# Box–Cox profile likelihood with the Jacobian term

Let $y_1,\dots,y_n$ be positive etch rates, each divided by the unit nm/min so that powers and logarithms are defined. The Box–Cox family is

$$
g_\lambda(y)=\begin{cases}\dfrac{y^\lambda-1}{\lambda}, & \lambda\neq 0,\\ \ln y, & \lambda=0,\end{cases}
\qquad \frac{dg_\lambda}{dy}=y^{\lambda-1}>0 .
$$

The second case is the limit of the first as $\lambda\to0$. Write $z_i=g_\lambda(y_i)$ and collect these in the vector $z$, which depends on $\lambda$. The model is

$$
z_i\sim N(\mu_i,\sigma^2)\ \text{independently},\qquad \mu=X\beta ,
$$

where $X$ is a known $n\times p$ matrix of rank $p<n$. The orthogonal projector onto its column space is $H=X(X^{T}X)^{-1}X^{T}$, and

$$
\mathrm{RSS}(\lambda)=\min_\beta\lVert z-X\beta\rVert^2=z^{T}(I-H)z ,
$$

assumed positive at each $\lambda$ considered.

One convention is needed. For $\lambda\ne0$, $1+\lambda z=y^\lambda>0$, so $z$ is confined to a half-line. The normal density is used on that half-line without renormalisation. With $\Phi$ the standard normal distribution function, the mass retained for one observation is

$$
\Phi\!\left(\frac{1+\lambda\mu_i}{|\lambda|\sigma}\right),
$$

and the missing mass is left out of the likelihood. At $\lambda=0$ no mass is missing.

**Result.** The log-likelihood so defined, maximised over $\beta$ and $\sigma^2$ at fixed $\lambda$, is

$$
\ell_p(\lambda)=-\frac n2\ln\frac{\mathrm{RSS}(\lambda)}{n}+(\lambda-1)\sum_{i=1}^n\ln y_i+C,
\qquad C=-\frac n2\,(\ln 2\pi+1).
$$

## First derivation: transformed density and stationary point

The map $y\mapsto z$ acts on each component separately. Its Jacobian matrix is diagonal, with determinant

$$
\det\frac{\partial z}{\partial y}=\prod_{i=1}^n y_i^{\lambda-1}.
$$

The change-of-variables formula therefore gives the density of the original readings as

$$
f(y)=(2\pi\sigma^2)^{-n/2}\exp\!\left[-\frac{\lVert z-X\beta\rVert^2}{2\sigma^2}\right]\prod_{i=1}^n y_i^{\lambda-1}.
$$

With $v=\sigma^2$, its logarithm is

$$
\ell(\beta,v,\lambda)=-\frac n2\ln(2\pi v)-\frac{\lVert z-X\beta\rVert^2}{2v}+(\lambda-1)\sum_i\ln y_i .
$$

At fixed $v$ and $\lambda$ the gradient in $\beta$ is $X^{T}(z-X\beta)/v$. It vanishes at

$$
\hat\beta(\lambda)=(X^{T}X)^{-1}X^{T}z .
$$

The Hessian $-X^{T}X/v$ is negative definite because $X$ has full column rank, so this point is the unique maximum. It does not depend on $v$. Inserting it replaces the squared norm by $\mathrm{RSS}(\lambda)$, and then

$$
\frac{\partial\ell}{\partial v}=-\frac{n}{2v}+\frac{\mathrm{RSS}(\lambda)}{2v^2}
=\frac{n}{2v^2}\left(\frac{\mathrm{RSS}(\lambda)}{n}-v\right).
$$

The derivative is positive below $\hat v=\mathrm{RSS}(\lambda)/n$ and negative above it, so $\hat v$ is the global maximum over $v>0$. At $\hat v$ the quadratic term equals $-n/2$. Hence

$$
\ell_p(\lambda)=-\frac n2\ln(2\pi)-\frac n2\ln\frac{\mathrm{RSS}(\lambda)}{n}-\frac n2+(\lambda-1)\sum_i\ln y_i ,
$$

which is the stated result.

## Second derivation: recorded intervals and an inequality

Suppose a reading $y_i$ means that the rate lies in the interval from $y_i-\delta/2$ to $y_i+\delta/2$, with $0<\delta<2\min_i y_i$. The data then have probabilities, and no density for $y$ has to be transformed.

Because $g_\lambda$ is increasing, the recorded event is the same as $a_i\le Z_i\le b_i$, where $Z_i$ is the transformed random rate and

$$
a_i=g_\lambda(y_i-\delta/2),\qquad b_i=g_\lambda(y_i+\delta/2).
$$

Its probability is an integral of the normal density. The mean value theorem for integrals supplies a $\zeta_i$ between $a_i$ and $b_i$ such that

$$
P_i=\int_{a_i}^{b_i}\frac{e^{-(s-\mu_i)^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}}\,ds
=(b_i-a_i)\,\frac{e^{-(\zeta_i-\mu_i)^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}} .
$$

The same theorem applied to the width gives

$$
b_i-a_i=\int_{y_i-\delta/2}^{y_i+\delta/2}t^{\lambda-1}\,dt=\delta\,\tau_i^{\lambda-1},
$$

with $\tau_i$ inside the recorded interval. As $\delta\to0$ at fixed parameters, $\tau_i\to y_i$ and $\zeta_i\to z_i$. Therefore

$$
\sum_i\ln P_i-n\ln\delta\;\longrightarrow\;
K=-\frac n2\ln(2\pi\sigma^2)-\frac{\lVert z-X\beta\rVert^2}{2\sigma^2}+(\lambda-1)\sum_i\ln y_i .
$$

The subtracted term $n\ln\delta$ contains no parameter. The factor $y_i^{\lambda-1}$ is the limit, as $\delta\to0$, of the ratio of the interval's width after transformation to its width before.

The maximum of $K$ follows without differentiation. The vectors $(I-H)z$ and $Hz-X\beta$ are orthogonal, so

$$
\lVert z-X\beta\rVert^2=\mathrm{RSS}(\lambda)+\lVert Hz-X\beta\rVert^2\ge\mathrm{RSS}(\lambda).
$$

Set $t=\mathrm{RSS}(\lambda)/(n\sigma^2)$. Then

$$
-\frac n2\ln\sigma^2-\frac{\mathrm{RSS}(\lambda)}{2\sigma^2}
=-\frac n2\ln\frac{\mathrm{RSS}(\lambda)}{n}+\frac n2(\ln t-t)
\le-\frac n2\ln\frac{\mathrm{RSS}(\lambda)}{n}-\frac n2 ,
$$

since $\ln t\le t-1$ for $t>0$. Both inequalities become equalities when $X\beta=Hz$ and $t=1$, and these conditions can be met together. The upper bound is thus attained, and adding the remaining terms of $K$ gives $\ell_p(\lambda)$ again.

## What each route assumes

Both routes use positive readings, independent errors, one variance on the transformed scale, a full-rank linear model, a positive residual sum of squares and the convention about missing mass.

The first route also assumes that the readings are points with a joint density. It needs a differentiable, invertible transformation, and it finds the maximum from derivatives.

The second route assumes recording intervals whose widths do not depend on the parameters. Unequal widths $\delta_i$ change the subtracted term to $\sum_i\ln\delta_i$ and leave the result intact. The limit is taken at fixed parameters, before maximisation. At finite $\delta$ the likelihood is $\prod_iP_i$ itself. If the intervals were instead given equal widths on the transformed scale at each $\lambda$, the Jacobian term would disappear, but different values of $\lambda$ would then be judged on different recorded events.

## Use in a chlorine etch experiment

Consider a model experiment on the etch rate of Si in a chlorine plasma. Source power and bias voltage have coded levels $x_1,x_2=\pm1$, and each combination is run twice. The given readings are as follows.

| $x_1$ (power) | $x_2$ (bias) | First rate (nm/min) | Second rate (nm/min) |
|---:|---:|---:|---:|
| −1 | −1 | 82 | 93 |
| +1 | −1 | 147 | 163 |
| −1 | +1 | 119 | 134 |
| +1 | +1 | 214 | 243 |

The linear model is $\mu=\beta_0+\beta_1x_1+\beta_2x_2$, with $n=8$. The three columns of $X$ are orthogonal and each has squared length $n$, so

$$
\hat\beta_0=\frac1n\sum_i z_i,\qquad \hat\beta_j=\frac1n\sum_i x_{ij}z_i\quad(j=1,2),
$$

$$
\mathrm{RSS}(\lambda)=\sum_i z_i^2-n(\hat\beta_0^2+\hat\beta_1^2+\hat\beta_2^2).
$$

The next table omits the constant $C$ from the profile.

| $\lambda$ | $\mathrm{RSS}(\lambda)$ | $(\lambda-1)\sum\ln y_i$ | $\ell_p(\lambda)-C$ |
|---:|---:|---:|---:|
| −1 | 2.94 × 10⁻⁶ | -79.12 | -19.85 |
| −1/2 | 2.47 × 10⁻⁴ | -59.34 | -17.79 |
| 0 | 0.0286 | -39.56 | -17.02 |
| 1/2 | 5.44 | -19.78 | -18.23 |
| 1 | 1320 | 0 | -20.41 |

The residual sum of squares increases down the table, whereas the profile is largest at $\lambda=0$ among these five values. A numerical search from $\lambda=-1$ to $\lambda=$ 1.3 places the maximum at $\hat\lambda=$ −0.0615. The profile there exceeds its value at $\lambda=0$ by 0.0170, and its value at $\lambda=1$ by 3.41. For these readings the logarithm therefore lies closer to the maximum than the untransformed rate does.

The profile log-likelihood $\ell_p(\lambda)-C$ is plotted against $\lambda$ for the eight readings and the linear model above. It has a single peak, marked at $\hat\lambda=$ −0.0615, and is nearly flat between there and $\lambda=0$. Towards $\lambda=1$ it falls clearly.

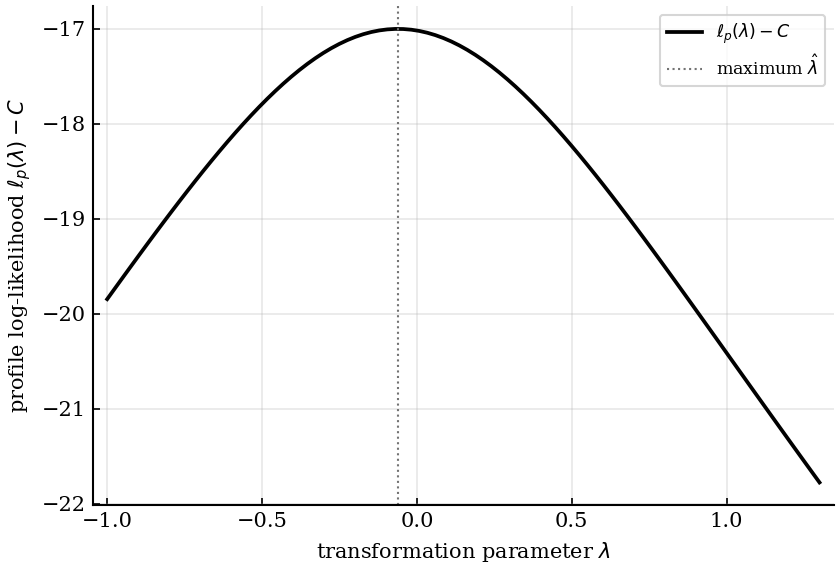

At $\lambda=0$ the fitted model is multiplicative. The median rate is $e^{\mu}$, so changing $x_1$ from −1 to +1 multiplies it by $e^{2\hat\beta_1}=$ 1.79. The corresponding factor for $x_2$ is 1.46.

The interval argument can be evaluated on the same data. With an interval width of 0.1 nm/min and the fitted parameters at $\lambda=0$, $\sum_i\ln P_i-n\ln\delta$ is -28.370, where $\delta$ is in nm/min. The profile including $C$ is -28.370.

The missing mass can be evaluated at $\lambda=1$. Both fitted effects are positive there, so the lowest fitted mean belongs to the runs with $x_1=x_2=-1$. For one such run the missing mass is 3.92 × 10⁻¹⁰, and it is smaller for the other combinations.

## Change of rate unit

In a model with an intercept, such as the one above, the Jacobian term also makes the comparison independent of the rate unit. For $k>0$,

$$
g_\lambda(ky)=k^\lambda g_\lambda(y)+g_\lambda(k).
$$

The last term is the same for every run and is absorbed by the intercept. Hence $\mathrm{RSS}(\lambda)$ is multiplied by $k^{2\lambda}$, and the profile changes by

$$
-\frac n2\ln k^{2\lambda}+(\lambda-1)n\ln k=-n\ln k ,
$$

which does not contain $\lambda$. The location of the maximum and all profile differences stay the same.

The residual sum of squares alone lacks this property. In nm/min it is smaller at $\lambda=0$ than at $\lambda=1$. In µm/min the value at $\lambda=0$ is still 0.0286, but the value at $\lambda=1$ becomes 0.00132, and the order is reversed.